# Generation lifetime without the carrier-free assumption

## 1. Where the assumption enters

Take one Shockley–Read–Hall (SRH) level of energy $E_t$ and density $N_t$ in a nondegenerate semiconductor, in the dark and in steady state. Its degeneracy factor is absorbed in $E_t$, and its capture and emission coefficients are taken to be independent of the electric field. With capture cross sections $\sigma_n,\sigma_p$, thermal speed $v_{th}$, intrinsic density $n_i$ and intrinsic level $E_i$, define

$$\tau_{n0}=\frac{1}{\sigma_n v_{th}N_t},\qquad \tau_{p0}=\frac{1}{\sigma_p v_{th}N_t},\qquad \eta=\frac{E_t-E_i}{kT},$$

and $n_1=n_ie^{\eta}$, $p_1=n_ie^{-\eta}$. Let $n$ and $p$ be the free-carrier densities and $\theta$ the fraction of centres holding an electron. The net emission rates per unit volume are

$$G_n=\frac{n_1\theta-n(1-\theta)}{\tau_{n0}},\qquad G_p=\frac{p_1(1-\theta)-p\theta}{\tau_{p0}}.$$

In steady state $G_n=G_p=G$. Eliminating $\theta$ gives

$$G=\frac{n_i^2-np}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}.\tag{1}$$

> **Predict.** What remains of (1) in a carrier-free region? Can a suitable $E_t$ make the rate arbitrarily large?

Setting $n=p=0$ is the step at which the assumption enters. It gives

$$G=\frac{n_i}{\tau_g},\qquad \tau_g=\tau_{p0}e^{\eta}+\tau_{n0}e^{-\eta}.\tag{2}$$

The rate is limited, because

$$\tau_g-2\sqrt{\tau_{n0}\tau_{p0}}=\left(\sqrt{\tau_{p0}}\,e^{\eta/2}-\sqrt{\tau_{n0}}\,e^{-\eta/2}\right)^2\ge0.$$

The generation lifetime $\tau_g$ reaches its lower bound $2\sqrt{\tau_{n0}\tau_{p0}}$ at $\eta=\tfrac12\ln(\tau_{n0}/\tau_{p0})$.

## 2. Putting the carriers back

> **Predict.** Do free carriers raise or lower $G$? With what density must $p$ be compared: the doping, $n_i$, or something else?

Factor $n_i/\tau_g$ out of (1):

$$G=\frac{n_i}{\tau_g}\,\frac{1-np/n_i^2}{1+n/n^*+p/p^*},\qquad n^*=\frac{n_i\tau_g}{\tau_{p0}},\qquad p^*=\frac{n_i\tau_g}{\tau_{n0}}.\tag{3}$$

Carriers reduce the numerator and enlarge the denominator, so $G\le n_i/\tau_g$. "Carrier-free" therefore means $np\ll n_i^2$, $n\ll n^*$ and $p\ll p^*$. A region can be depleted relative to its doping and still violate the last two conditions.

For a depletion region of width $W$, with $q$ the elementary charge, write the current density generated inside it as

$$J=q\int_0^W G\,dy=\frac{qn_iW_g}{\tau_g}.$$

This defines the generation width $W_g\le W$. For $J>0$, the lifetime inferred by treating the whole region as empty is

$$\tau_{app}=\frac{qn_iW}{J}=\tau_g\frac{W}{W_g}\ \ge\ \tau_g\ \ge\ 2\sqrt{\tau_{n0}\tau_{p0}}.\tag{4}$$

The lower bound thus holds for $\tau_{app}$ whatever the carrier profiles are.

## 3. Locating the carriers

Take an abrupt $n^+p$ junction with $N_D\gg N_A\gg N_t$ at reverse bias $V_R$, and adopt two premises:

- The potential follows the one-sided depletion approximation.
- Each carrier keeps the quasi-Fermi level of the neutral region in which it is the majority.

Measure $y$ from the p-side depletion edge toward the junction. Let $u$ be the potential relative to the neutral p region, in units of $kT/q$. With permittivity $\varepsilon$, Poisson's equation gives

$$u=\frac{y^2}{2L^2},\qquad L=\sqrt{\frac{\varepsilon kT}{q^2N_A}},\qquad W=L\sqrt{2u_W},$$

where $u_W=v+\ln(N_AN_D/n_i^2)$ and $v=qV_R/kT$. The densities are $p=N_Ae^{-u}$ and $n=N_De^{u-u_W}$, so $np=n_i^2e^{-v}$. Equation (3) becomes

$$G=\frac{n_i}{\tau_g}\,\frac{1-e^{-v}}{1+e^{u_p-u}+e^{u-u_n}},\tag{5}$$

$$u_p=\ln\frac{N_A}{p^*},\qquad u_n=u_W-\ln\frac{N_D}{n^*}.$$

> **Predict.** For $v\gg1$ the numerator tends to 1. Is the carrier-free result then recovered?

Not if $p^*<N_A$ and $n^*<N_D$, which make $u_p>0$ and $u_n<u_W$. Holes then still suppress generation where $u<u_p$, and electrons suppress it where $u>u_n$. Between them lies a generating window of extent

$$u_n-u_p=v+\ln\frac{\tau_g^2}{\tau_{n0}\tau_{p0}}\ \ge\ v+\ln4,$$

where the inequality is the lower bound on $\tau_g$.

## 4. The first correction

Put $f(s)=1/(1+e^s)$ and $\delta=e^{u_p-u_n}\le e^{-v}/4$. Then

$$f(u-u_n)-f(u-u_p)=\frac{1-\delta}{1+e^{u_p-u}+e^{u-u_n}+\delta}.$$

For $v\gg1$, drop $\delta$ and $e^{-v}$. The profile (5) is then $n_i/\tau_g$ times the difference of two Fermi functions.

Suppose also that $u_p\gg1$ and $u_W-u_n\gg1$. Both transitions then lie inside the depletion region, and $dy/du=L/\sqrt{2u}$ varies little across either. Since $f(s)+f(-s)=1$, replacing each function by a sharp step gains and loses equal areas to leading order. The generation width is the distance between the steps:

$$W_g=\sqrt2\,L\left(\sqrt{u_n}-\sqrt{u_p}\right).\tag{6}$$

> **Predict.** At large bias, does the fractional loss $1-W_g/W$ fall as $1/V_R$? Which edge dominates?

Divide (6) by $W$ and expand for $\ln(N_D/n^*)\ll u_W$:

$$1-\frac{W_g}{W}=\sqrt{\frac{u_p}{u_W}}+\left(1-\sqrt{\frac{u_n}{u_W}}\right)\approx\sqrt{\frac{u_p}{u_W}}+\frac{\ln(N_D/n^*)}{2u_W}.\tag{7}$$

The leading correction is the hole term, which falls as $V_R^{-1/2}$. The field vanishes at the p-side edge, so the hole density needs the bias-independent distance $L\sqrt{2u_p}$ to drop to $p^*$. The electron term arises where the field is greatest, and falls as $V_R^{-1}$.

Both $n^*$ and $p^*$ depend on ratios of lifetimes, in which $N_t$ cancels. Lowering the impurity density therefore leaves the fractional correction unchanged.

## 5. Its size for a model of interstitial iron

For silicon at 300 K, use the compiled band gap of 1.12 eV (Wing 2021) and dielectric constant of 11.7 (Ioffe Institute). Represent interstitial iron by one level. The following parameters are all assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Effective density of states of each band | 3 × 10¹⁹ cm$^{-3}$ |
| Level height above the valence band | 0.38 eV |
| $\sigma_n$ | 5 × 10⁻¹⁴ cm$^2$ |
| $\sigma_p$ | 10⁻¹⁶ cm$^2$ |
| $v_{th}$ | 10⁷ cm/s |
| $N_t$ | 10¹² cm$^{-3}$ |
| $N_A$ | 10¹⁶ cm$^{-3}$ |
| $N_D$ | 10¹⁸ cm$^{-3}$ |

Equal densities of states put $E_i$ at midgap, giving $n_i$ = 1.17 × 10¹⁰ cm$^{-3}$ and $\eta$ = −6.96. The capture times are $\tau_{n0}$ = 0.0020 ms and $\tau_{p0}$ = 1.0 ms. Equation (2) gives $\tau_g$ = 2.11 ms, which is 23.6 times the lower bound of 0.0894 ms.

The thresholds are $p^*$ = 1.24 × 10¹³ cm$^{-3}$ and $n^*$ = 2.48 × 10¹⁰ cm$^{-3}$. At $V_R$ = 5 V they give $u_p$ = 6.69, $u_n$ = 208 and $u_W$ = 225, with $L$ = 40.9 nm.

> **Predict.** Use (7) to estimate how much of the depletion region fails to generate.

Holes remove 17.2% of the width and electrons remove 4.0%. The carrier-free formula must be multiplied by 0.788 to give the current, and $\tau_{app}$ = 2.68 ms exceeds $\tau_g$ by 27%. The correction shrinks as the bias rises:

| $V_R$ (V) | $W$ (nm) | $W_g/W$ | $\tau_{app}/\tau_g$ |
|---|---|---|---|
| 1 | 486 | 0.559 | 1.79 |
| 5 | 868 | 0.788 | 1.27 |
| 10 | 1180 | 0.852 | 1.17 |

Three checks at 5 V test the steps that led to (6).

**Sharp steps.** Numerical integration of (5) gives $W_g/W$ = 0.790, against 0.788 from (6).

**Hole charge.** Keeping the holes in Poisson's equation gives $L^2u''=1-e^{-u}$, whose first integral is $\tfrac12(Lu')^2=u-1+e^{-u}$. For $e^{-u_p}\ll1$ this replaces $u_n$ and $u_p$ in (6) by $u_n-1$ and $u_p-1$, raising $W_g$ by 1.4%.

**Carriers in transit.** The generated carriers add to the densities of Section 3, with a flux of each kind no greater than $n_iW/\tau_g$. At an assumed drift speed of at least 10⁶ cm/s within the window, each added density is at most 480 cm$^{-3}$. The denominator of (3) gains at most 1.9 × 10⁻⁸.

Each of these effects is less than a tenth of the correction (7).

## 6. Using the slope instead

> **Predict.** The layer lost to holes has a fixed thickness. Does taking the lifetime from the slope of $J$ against $W$ remove the error?

It removes the hole term. Both $u_n$ and $u_W$ increase one for one with $v$, while $u_p$ stays constant, so (6) gives $dW_g/dW=\sqrt{u_W/u_n}$. Hence

$$\tau_{slope}=\frac{qn_i}{dJ/dW}=\tau_g\sqrt{\frac{u_n}{u_W}}.$$

In the model at 5 V this is 2.03 ms, or 4.0% below $\tau_g$. The error changes sign because the layer lost to electrons thins as the field grows. For a level with $\tau_g$ at its minimum, $\tau_{slope}$ therefore lies below $2\sqrt{\tau_{n0}\tau_{p0}}$. Under the premises of (6), the two estimates bracket the generation lifetime:

$$\tau_{slope}<\tau_g<\tau_{app}.$$

The two estimates close in on $\tau_g$ = 2.11 ms from opposite sides as the bias rises, with $\tau_{slope}$ the nearer throughout. Both curves follow from (6) for the iron model at 300 K, with $N_A$ = 10¹⁶ cm$^{-3}$ and $N_D$ = 10¹⁸ cm$^{-3}$ held fixed. Between 1 V and 10 V the excess of $\tau_{app}$, due mainly to holes, falls from 79% to 17%, while the deficit of $\tau_{slope}$, due to electrons alone, falls from 13% to 2.1%.

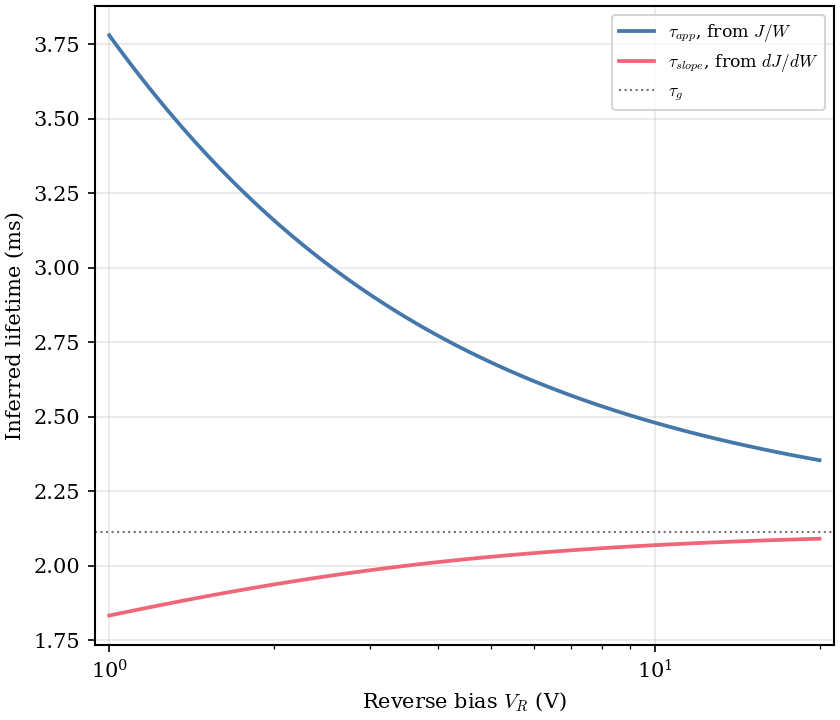

